# Line tunnelling under the gate: onset and closed-form current

A gate that overlaps the source of a tunnel transistor bends the source bands towards the oxide. Once the bending exceeds the band gap, electrons tunnel normal to the gate over the whole overlap. Two derivations give the shortest tunnelling path and the current just above onset:

$$l_s=\sqrt{\frac{2\varepsilon}{qN}}\left[\sqrt{\psi_s}-\sqrt{\psi_s-E_g/q}\right],$$

$$I\simeq WL\,K\,\frac{2e^{-\beta}}{\beta^2}\left[1+(z-1)e^{z}\right],\qquad z=s\sqrt{\Delta V}.$$

For large $z$ the bracket tends to $ze^{z}$, which gives $I\propto WL\sqrt{\Delta V}\,e^{s\sqrt{\Delta V}}$. The symbols and the limit behind the sign $\simeq$ are defined below.

## Premises and conventions

The device is an n-channel tunnel transistor with a p-type source. The coordinate $x$ runs from the oxide interface into the source. The elementary charge $q$ is positive. The potential $\psi(x)$ is measured from the neutral source and is positive under the gate, and $F=-d\psi/dx$ is the field magnitude. The gate has width $W$ and overlaps the source over a length $L$.

1. **Charge.** The depleted source holds the uniform charge density $-qN$ and no mobile carriers. Its permittivity is $\varepsilon$. The field vanishes at the depletion edge $x=d$.
2. **Geometry.** All quantities depend on $x$ alone over the area $WL$. Contributions from the ends of the overlap are left out.
3. **Occupation.** In the tunnelling window the valence states are full and the conduction states are empty. The drain removes each electron that arrives.
4. **Band edges.** Tunnelling joins the semiclassical band edges at equal energy. Confinement energies and the phonon energy are set to zero in this balance.
5. **Kane rate.** In a uniform field $F$ the generation rate per volume is
$$G(F)=A\left(\frac{F}{F_r}\right)^{D}e^{-B/F},$$
where $F_r$ is a reference field that fixes the unit of $A$.
6. **Non-uniform field.** A path of length $l$ uses the mean field $\bar F=\psi_g/l$, with $\psi_g=E_g/q$.

Premise 6 also needs a rule for counting paths. In a uniform field, a slab of thickness $dx$ spans the potential interval $du=F\,dx$, so its rate per area is $G\,dx=G\,du/F$. The same count is adopted for the non-uniform field:

$$dJ=q\,\frac{G(\bar F)}{\bar F}\,du .$$

Here $J$ is the current per gate area and $q\,du$ is an energy interval. Counting by energy gives each electron one place in the sum, although its path has two ends at different depths.

Four abbreviations keep the algebra short:

$$l_0=\sqrt{\frac{2\varepsilon\psi_g}{qN}},\quad F_0=\frac{\psi_g}{l_0},\quad \beta=\frac{B}{F_0},\quad K=qA\,l_0\left(\frac{F_0}{F_r}\right)^{D}.$$

The length $l_0$ will turn out to be the path at onset, and $F_0$ its mean field. The number $\beta$ is then the Kane exponent at onset.

## First route: solve the potential and sum over energy

### Step 1: the parabola

Poisson's equation reads $\psi''=qN/\varepsilon$. With $\psi=\psi'=0$ at $x=d$ its solution is

$$\psi(x)=\frac{qN}{2\varepsilon}(d-x)^2=\psi_s\left(1-\frac{x}{d}\right)^2,\qquad d=\sqrt{\frac{2\varepsilon\psi_s}{qN}}.$$

Inverting the parabola gives the depth at which the potential has a chosen value:

$$x(\psi)=d-\sqrt{\frac{2\varepsilon}{qN}}\,\sqrt{\psi}.$$

### Step 2: the path at each energy

Take an electron whose energy lies $qu$ below the valence edge of the neutral source. It leaves the valence band where $\psi=u$. It enters the conduction band where $\psi=u+\psi_g$, closer to the oxide. The distance between these two depths is

$$l(u)=\sqrt{\frac{2\varepsilon}{qN}}\left[\sqrt{u+\psi_g}-\sqrt{u}\right].$$

Both ends lie in the source when $0\le u\le\delta$, with $\delta=\psi_s-\psi_g$. A window therefore opens at $\psi_s=\psi_g$.

The derivative of the bracket is $\tfrac12\left[(u+\psi_g)^{-1/2}-u^{-1/2}\right]$, which is negative. The shortest path thus belongs to $u=\delta$ and ends at the oxide interface. Inserting $u=\delta$ gives the stated $l_s$. At onset $\delta=0$, and the path equals $l_0$, the full depletion depth.

### Step 3: the energy sum

Let $v=u/\psi_g$ and $y=l/l_0=\sqrt{1+v}-\sqrt v$. The mean field is $\bar F=F_0/y$. Substitution into the counting rule gives

$$J=K\int_0^{\delta/\psi_g}y^{\,1-D}e^{-\beta y}\,dv .$$

This integral follows from the premises without further approximation.

### Step 4: the limit just above onset

Set $v=t^2/\beta^2$, so that $dv=2t\,dt/\beta^2$. The upper limit becomes $z_\delta=\beta\sqrt{\delta/\psi_g}$. The exponent expands as

$$\beta y=\beta-t+\frac{t^2}{2\beta}+\dots$$

Now let $B$, and with it $\beta$, grow at fixed source and gate stack, while $z_\delta$ is held fixed. The term $t^2/(2\beta)$ vanishes, and $y^{1-D}$ tends to 1 over the whole range of $t$. What remains is elementary:

$$J\simeq K\frac{2e^{-\beta}}{\beta^2}\int_0^{z_\delta}t\,e^{t}\,dt
=K\frac{2e^{-\beta}}{\beta^2}\left[1+(z_\delta-1)e^{z_\delta}\right].$$

The sign $\simeq$ means that the ratio of the two sides tends to 1 in this limit.

### Step 5: from surface potential to gate voltage

Let $C_{ox}$ be the oxide capacitance per area and $V_{FB}$ the flat-band voltage. The depletion charge per area is $qNd=\sqrt{2\varepsilon qN\psi_s}$, so

$$V_G=V_{FB}+\psi_s+\gamma\sqrt{\psi_s},\qquad \gamma=\frac{\sqrt{2\varepsilon qN}}{C_{ox}}.$$

Onset at $\psi_s=\psi_g$ fixes

$$V_{onset}=V_{FB}+\psi_g+\gamma\sqrt{\psi_g}.$$

For $\Delta V=V_G-V_{onset}$, expansion to first order in $\delta$ gives

$$\Delta V=m\,\delta,\qquad m=1+\frac{\gamma}{2\sqrt{\psi_g}}=1+\frac{\varepsilon}{l_0C_{ox}}.$$

In the limit of step 4, $\delta/\psi_g=z_\delta^2/\beta^2$ tends to zero, so the first order suffices. Hence $z_\delta$ may be replaced by

$$z=s\sqrt{\Delta V},\qquad s=\frac{\beta}{\sqrt{m\psi_g}}=\frac{B}{\psi_g}\sqrt{\frac{2\varepsilon}{m\,qN}}.$$

Multiplication by $WL$ gives the stated current. If $z$ is then made large, the bracket divided by $ze^z$ tends to 1, and

$$I\simeq WL\,K\,\frac{2e^{-\beta}}{\beta}\sqrt{\frac{\Delta V}{m\psi_g}}\;e^{s\sqrt{\Delta V}}.$$

## Second route: Gauss's law and growth by one layer of paths

This route does not solve for $\psi(x)$. It works with the fields at the two ends of a path and follows the current as the bias rises.

### Step 1: fields at the ends

Let $F_c$ be the field at the conduction end and $F_v$ the field at the valence end. Gauss's law over a path of length $l$ gives

$$F_c-F_v=\frac{qNl}{\varepsilon}.$$

The charge is uniform, so the field varies linearly and its mean is half the sum of the end values. The potential drop must equal $\psi_g$:

$$\frac{F_c+F_v}{2}\,l=\psi_g .$$

Since $qNl_0/(2\varepsilon)=F_0$, the two equations yield, with $y=l/l_0$,

$$F_c=F_0\left(\frac1y+y\right),\qquad F_v=F_0\left(\frac1y-y\right).$$

The field in the source is not negative, so $F_v\ge0$ and $y\le1$. The longest path is $l_0$, with its valence end at the depletion edge.

### Step 2: the path that ends at the oxide

For this path $F_c$ is the surface field $F_s$. The field falls linearly from $F_s$ to zero over the depth $\varepsilon F_s/(qN)$. The area under this triangle is the surface potential:

$$\psi_s=\frac{\varepsilon F_s^2}{2qN}=\frac{\psi_g}{4}\left(\frac1y+y\right)^2 .$$

Subtracting $\psi_g$ turns the sum in the bracket into a difference:

$$\psi_s-\psi_g=\frac{\psi_g}{4}\left(\frac1y-y\right)^2 .$$

Take both square roots and subtract. The terms in $1/y$ cancel:

$$\sqrt{\psi_s}-\sqrt{\psi_s-\psi_g}=y\sqrt{\psi_g}.$$

Multiplication by $l_0/\sqrt{\psi_g}=\sqrt{2\varepsilon/(qN)}$ returns the stated $l_s$.

### Step 3: what a small rise in bias adds

Raise the surface potential by $d\psi_s$. The depletion edge moves deeper. As a function of distance from that edge, the field stays the same, because the charge density is uniform. Existing paths therefore shift with the edge and keep their lengths and rates. The rise adds one layer of new paths, which end at the oxide and have length $l_s$:

$$\frac{dJ}{d\psi_s}=q\,\frac{G(\psi_g/l_s)}{\psi_g/l_s}.$$

Differentiating the result for $\psi_s$ in step 2 gives

$$d\psi_s=-\frac{\psi_g}{2}\left(y^{-3}-y\right)dy .$$

The current vanishes at onset, where $y=1$. Integration from there to the present value $y_s=l_s/l_0$ gives

$$J=\frac K2\int_{y_s}^{1}y^{-D}\left(y^{-2}-y^{2}\right)e^{-\beta y}\,dy .$$

The exponential favours short paths. The factor $y^{-2}-y^2$ vanishes at the longest path and supplies the factor $\tau$ in the next step.

### Step 4: expansion about the onset path

Set $y=1-\tau/\beta$ and $\zeta=\beta(1-y_s)$. For $\beta\to\infty$ at fixed $\zeta$,

$$\frac12\,y^{-D}\left(y^{-2}-y^2\right)=\frac{2\tau}{\beta}+\dots$$

The measure contributes a further factor $1/\beta$, so

$$J\simeq K\frac{2e^{-\beta}}{\beta^2}\int_0^{\zeta}\tau e^\tau\,d\tau
=K\frac{2e^{-\beta}}{\beta^2}\left[1+(\zeta-1)e^\zeta\right].$$

Here $\zeta$ has a direct meaning: it is the amount by which the Kane exponent of the shortest path has dropped since onset.

### Step 5: gate voltage by capacitances

The gate voltage is $V_G=V_{FB}+\psi_s+\varepsilon F_s/C_{ox}$. From $\psi_s=\varepsilon F_s^2/(2qN)$ follows $dF_s/d\psi_s=qN/(\varepsilon F_s)$. At onset $F_s=2F_0$, and this derivative equals $1/l_0$. Therefore

$$\left.\frac{dV_G}{d\psi_s}\right|_{onset}=1+\frac{\varepsilon}{l_0C_{ox}}=m .$$

The depletion layer and the oxide thus divide $\Delta V$ as two capacitances in series. From step 2,

$$\sqrt{\frac{\psi_s-\psi_g}{\psi_g}}=\frac12\left(\frac1{y_s}-y_s\right)=(1-y_s)+\dots$$

In the limit taken, $\zeta$ tends to $\beta\sqrt{\Delta V/(m\psi_g)}=s\sqrt{\Delta V}=z$. The second route ends at the same current as the first.

## What each route assumes

Both routes use premises 1 to 6, the energy count of paths, and the same limit of large $\beta$ at fixed $z$. They differ in what they ask of the electrostatics.

| | First route | Second route |
|---|---|---|
| Electrostatic input | solved potential $\psi(x)$ | Gauss's law and a linear field |
| Current | sum over energies at one bias | growth as the bias rises |
| Role of uniform $N$ | gives $l(u)$ in closed form | gives end fields and keeps old paths unchanged |
| Small quantity | $\delta/\psi_g$ | $1-l_s/l_0$ |

The energy sum of the first route can be written for any monotonic potential, once $l(u)$ is known at that bias. The growth argument of the second route asks for more: the charge met at a given distance from the depletion edge must not change as the edge moves. Uniform doping meets this condition.

## Numbers for a silicon source

The source is doped at $N=$ 10²⁰ cm⁻³ and the gate oxide has an equivalent thickness of 1 nm. The temperature is 300 K. The gap is 1.12 eV (compiled value, Wing 2021) and the relative permittivity is 11.7 (compiled value, Ioffe Institute). The doped source is assumed to keep these two values. The equivalent thickness is converted to $C_{ox}$ with an assumed relative permittivity of 3.9.

The Kane parameters are assumed: $A=$ 4 × 10²⁹ cm⁻³ s⁻¹ at $F_r=$ 10⁶ V/cm, $B=$ 2 × 10⁷ V/cm and $D=$ 2.5. The currents below are results of this model.

| Quantity | Value |
|---|---|
| onset path $l_0$ | 3.81 nm |
| mean field at onset $F_0$ | 2.94 × 10⁶ V/cm |
| exponent at onset $\beta$ | 6.80 |
| voltage division $m$ | 1.79 |
| $V_{onset}-V_{FB}$ | 2.89 V |
| coefficient $s$ | 4.80 V$^{-1/2}$ |

The next table compares the closed form with the full integral over $y$. For the full integral, $\psi_s$ comes from the complete gate equation:

$$\sqrt{\psi_s}=\sqrt{V_G-V_{FB}+\gamma^2/4}-\gamma/2 .$$

| $\Delta V$ (V) | $l_s$ (nm) | $z$ | $J$, full integral (A/cm²) | $J$, closed form (A/cm²) |
|---|---|---|---|---|
| 0.05 | 3.25 | 1.07 | 24.2 | 21.3 |
| 0.2 | 2.78 | 2.15 | 225 | 190 |
| 0.4 | 2.46 | 3.04 | 867 | 763 |

At these three overdrives the closed form lies within a quarter of the full integral. The large-$z$ form replaces the bracket by $ze^z$, which exceeds it by $e^z-1$. At $\Delta V=$ 0.2 V this replacement multiplies the closed form by 1.70. The complete bracket is therefore the form to use at these overdrives.

How well do the closed form and its large-$z$ form follow the full integral as the overdrive grows? The figure shows the three currents per gate area against $\Delta V$, for $N=$ 10²⁰ cm⁻³ and an equivalent oxide thickness of 1 nm. The closed form stays slightly below the full integral, while the large-$z$ form lies above it, by the largest factor near onset.

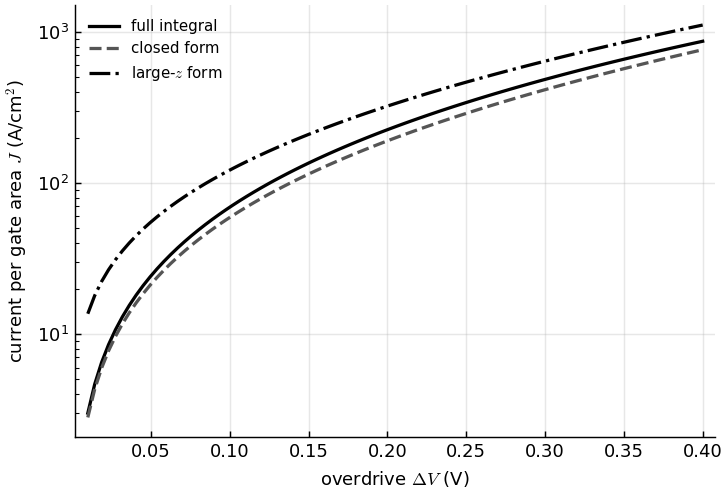

### Scaling with area

For $W=$ 1000 nm, $L=$ 50 nm and $\Delta V=$ 0.2 V, the full integral gives $I=WLJ=$ 1.13 × 10⁻⁷ A. Since $J$ does not depend on $W$ or $L$, doubling the overlap length at fixed width doubles the current. Width alone does not set the current.

### Swing above onset

The swing $S$ is the gate voltage per decade of current, $S=\ln 10\,\left(d\ln I/dV_G\right)^{-1}$. Differentiating the closed form gives

$$S=\frac{2\ln 10}{s^2}\left(z-1+e^{-z}\right).$$

Its derivative with respect to $z$ is proportional to $1-e^{-z}$, which is positive, so the swing rises steadily with overdrive. For small $z$ it tends to $\ln 10\,\Delta V$ and vanishes at onset.

The thermal value $\ln 10\,k_BT/q$ is 59.5 mV per decade. The closed-form swing stays below it up to $\Delta V=$ 34.0 mV. At that overdrive the full integral gives a swing of 57.6 mV per decade.

### Worked variation: a thinner oxide

Reduce the equivalent thickness to 0.5 nm and keep the source unchanged. The quantities $l_0$, $F_0$, $\beta$ and $K$ belong to the source and stay fixed. The larger $C_{ox}$ lowers $m$ to 1.39. The onset moves to $V_{onset}-V_{FB}=$ 2.00 V, and $s$ rises to 5.44 V$^{-1/2}$. At equal overdrive the thinner oxide gives the larger $z$. The bracket $1+(z-1)e^z$ has the derivative $ze^z>0$, so the closed-form current is larger too.